Dear colleague,

The saturation current of your switch follows from one question: how much current can the channel under the gate carry when its electrons cannot exceed a velocity $v_s$? For a velocity that rises linearly with field and then stays constant, the answer is

$$I_{\rm sat}=W C v_s\left[\sqrt{V_{gt}^2+(E_cL)^2}-E_cL\right].$$

Here is the derivation, followed by the numbers for a model switch.

## Premises and conventions

The gate has length $L$ and width $W$. The coordinate $x$ runs from its source end, $x=0$, to its drain end, $x=L$. The channel potential $V(x)$ is measured from the source end, so $V(0)=0$, and $V_D=V(L)$ is the voltage along the gated channel. Voltage drops in the access regions are therefore already subtracted. The drain current $I$ is counted positive, and $E=dV/dx$ denotes the magnitude of the lateral field.

1. **Gradual channel.** The mobile sheet charge has magnitude $Q(x)=C\,[V_{gt}-V(x)]$, where $C$ is the gate capacitance per area. The overdrive $V_{gt}>0$ is the gate voltage relative to the source end, minus the threshold voltage. The fixed polarisation charge enters through this threshold, which is uniform along the gate.
2. **Drift current.** Diffusion, gate leakage and changes in trapped charge are left out. In the steady state $I$ is the same at every $x$.
3. **Two-piece velocity law.** With constant mobility $\mu$,

$$v(E)=\begin{cases}\mu E, & E\le E_c,\\ v_s=\mu E_c, & E>E_c.\end{cases}$$

It is convenient to use the local overdrive $u(x)=V_{gt}-V(x)$. Then $u(0)=V_{gt}$, $u(L)=u_L=V_{gt}-V_D$ and $E=-du/dx$. The current is

$$I=W C\,u\,v(E).$$

## Step 1: where the velocity can saturate

Take $I>0$. Since $v\le v_s$, the current equation demands at every point

$$u(x)\ge u_c,\qquad u_c=\frac{I}{W C v_s}.$$

A positive current also needs $v>0$, hence $E>0$, so $u$ falls strictly from source to drain. If $u$ equalled $u_c$ at some point before the drain end, it would fall below $u_c$ further on, which is forbidden. Therefore $u>u_c$ for all $x<L$. There $v=I/(WCu)<v_s$, and the linear piece $v=\mu E$ applies. Within the gradual channel, the critical field can be reached only at the drain end.

## Step 2: integrate along the channel

With $v=\mu E=-\mu\,du/dx$, the current equation becomes

$$I\,dx=-W C\mu\,u\,du.$$

Integration from $x=0$ to $x=L$ gives

$$I L=\frac{W C\mu}{2}\left(V_{gt}^2-u_L^2\right).$$

Substituting $u_L=V_{gt}-V_D$ puts this in terms of the drain voltage:

$$I=\frac{W C\mu}{L}\left(V_{gt}V_D-\frac{V_D^2}{2}\right).$$

This expression holds as long as the condition $u_L\ge u_c$ from Step 1 is met.

## Step 3: find the largest current

Since $v_s=\mu E_c$, the definition of $u_c$ reads $I=W C\mu E_c u_c$. Inserting this into the integrated equation and cancelling $WC\mu$ gives

$$2E_cL\,u_c=V_{gt}^2-u_L^2.$$

Now use $u_L\ge u_c$:

$$2E_cL\,u_c\le V_{gt}^2-u_c^2.$$

Move $u_c^2$ to the left and add $(E_cL)^2$ to both sides:

$$(u_c+E_cL)^2\le V_{gt}^2+(E_cL)^2.$$

Both $u_c$ and $E_cL$ are positive, so taking the positive root gives

$$u_c\le u_s,\qquad u_s=\sqrt{V_{gt}^2+(E_cL)^2}-E_cL.$$

Multiplication by $W C v_s$ turns this into $I\le W C v_s u_s$. Equality requires $u_L=u_c=u_s$: the field then reaches $E_c$ at the drain end. The corresponding drain voltage is

$$V_{D,\rm sat}=V_{gt}-u_s.$$

Because $u_s>0$, this voltage is smaller than $V_{gt}$. The channel still holds the sheet charge $C u_s$ at its drain end when the current saturates.

## Step 4: go beyond the saturation voltage

Suppose $V_D>V_{D,\rm sat}$, so that $u_L<u_s$. If $u_L\le0$, this contradicts $u_L\ge u_c>0$ at once. If $0<u_L<u_s$, the integrated equation would give

$$2E_cL\,u_c=V_{gt}^2-u_L^2>V_{gt}^2-u_s^2=2E_cL\,u_s,$$

and hence $u_c>u_s>u_L$, which also contradicts $u_L\ge u_c$. The gradual-channel equations have no solution at these drain voltages, and one more premise is needed:

4. **Short drain-side region.** The gradual section ends where the field reaches $E_c$. The excess voltage $V_D-V_{D,\rm sat}$ falls across a region beyond that point, where electrons travel at $v_s$. The length of this region is set to zero compared with $L$.

The gradual section then keeps the length $L$ and ends with $u_L=u_c$. Step 3 fixes its current at

$$\boxed{I_{\rm sat}=W C v_s\left[\sqrt{V_{gt}^2+(E_cL)^2}-E_cL\right]}$$

for every $V_D\ge V_{D,\rm sat}$. In the drain-side region, current continuity sets the sheet charge to $I_{\rm sat}/(Wv_s)=C u_s$, in place of the gradual-channel relation.

## Two limits and the transconductance

Multiplying and dividing the bracket by its conjugate gives

$$u_s=\frac{V_{gt}^2}{\sqrt{V_{gt}^2+(E_cL)^2}+E_cL}.$$

For $E_cL\to\infty$ at fixed $\mu$ and $L$, the denominator approaches $2E_cL$. With $v_s=\mu E_c$, the current tends to the constant-mobility value

$$I_\mu=\frac{W C\mu V_{gt}^2}{2L}.$$

For $E_cL\to0$ at fixed $v_s$, the current tends to the velocity-limited value

$$I_v=W C v_s V_{gt}.$$

At finite positive $E_cL$ the denominator exceeds both $2E_cL$ and $V_{gt}$, so $I_{\rm sat}$ lies below both $I_\mu$ and $I_v$.

Differentiating the boxed result with respect to $V_{gt}$, at fixed drain voltage above saturation, gives the intrinsic transconductance

$$g_m=W C v_s\frac{V_{gt}}{\sqrt{V_{gt}^2+(E_cL)^2}}.$$

It increases with overdrive and approaches $W C v_s$ from below.

## Numbers for a model switch

Take a GaN power switch with a gate length of 1 µm and a total gate width of 100 mm. Let the overdrive be 3 V and the voltage along the gated channel 10 V. The following parameters are assumed, so the results belong to this model:

- mobility $\mu$ = 1500 cm²/(V s);
- saturation velocity $v_s$ = 1.2 × 10⁷ cm/s;
- barrier thickness $d$ = 20 nm and relative permittivity $\varepsilon_b$ = 9, with $C=\varepsilon_b\varepsilon_0/d$.

The sheet density at the source end is $CV_{gt}/q$ = 7.46 × 10¹² cm⁻², where $q$ is the elementary charge. The critical field is $E_c=v_s/\mu$ = 8 kV/cm, which gives $E_cL$ = 0.800 V. The remaining overdrive at the drain end is then

$$u_s=\sqrt{V_{gt}^2+(E_cL)^2}-E_cL,$$

or 2.30 V. Saturation begins at $V_{D,\rm sat}$ = 0.695 V. The chosen drain voltage lies above this, so the boxed formula applies:

| Quantity | Value |
|---|---|
| $I_{\rm sat}/W$ | 1.10 A/mm |
| $I_{\rm sat}$ | 110 A |
| Constant-mobility value $I_\mu$ | 269 A |
| Velocity-limited value $I_v$ | 143 A |
| $g_m$ | 46.2 A/V |

The field at the source end follows from $uE=u_sE_c$, which expresses constant current along the gradual channel. It is $E(0)=E_cu_s/V_{gt}$ = 6.15 kV/cm. The field rises from there to $E_c$ at the drain end, and its integral over the gate length is $V_{D,\rm sat}$. For this model switch, the saturation current is therefore 110 A.

Which of the two limits governs the saturation current at a given gate length? The plot shows $I_{\rm sat}$, $I_\mu$ and $I_v$ against $L$ for an overdrive of 3 V and a gate width of 100 mm, with the assumed parameters unchanged. Short gates approach $I_v$ and long gates $I_\mu$; the two limits cross at $L$ = 1.9 µm, where the full result lies clearly below both.

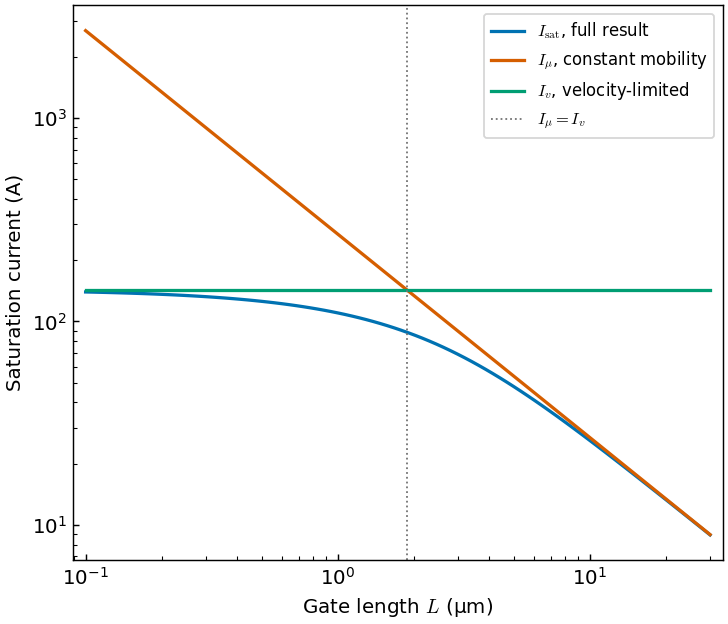

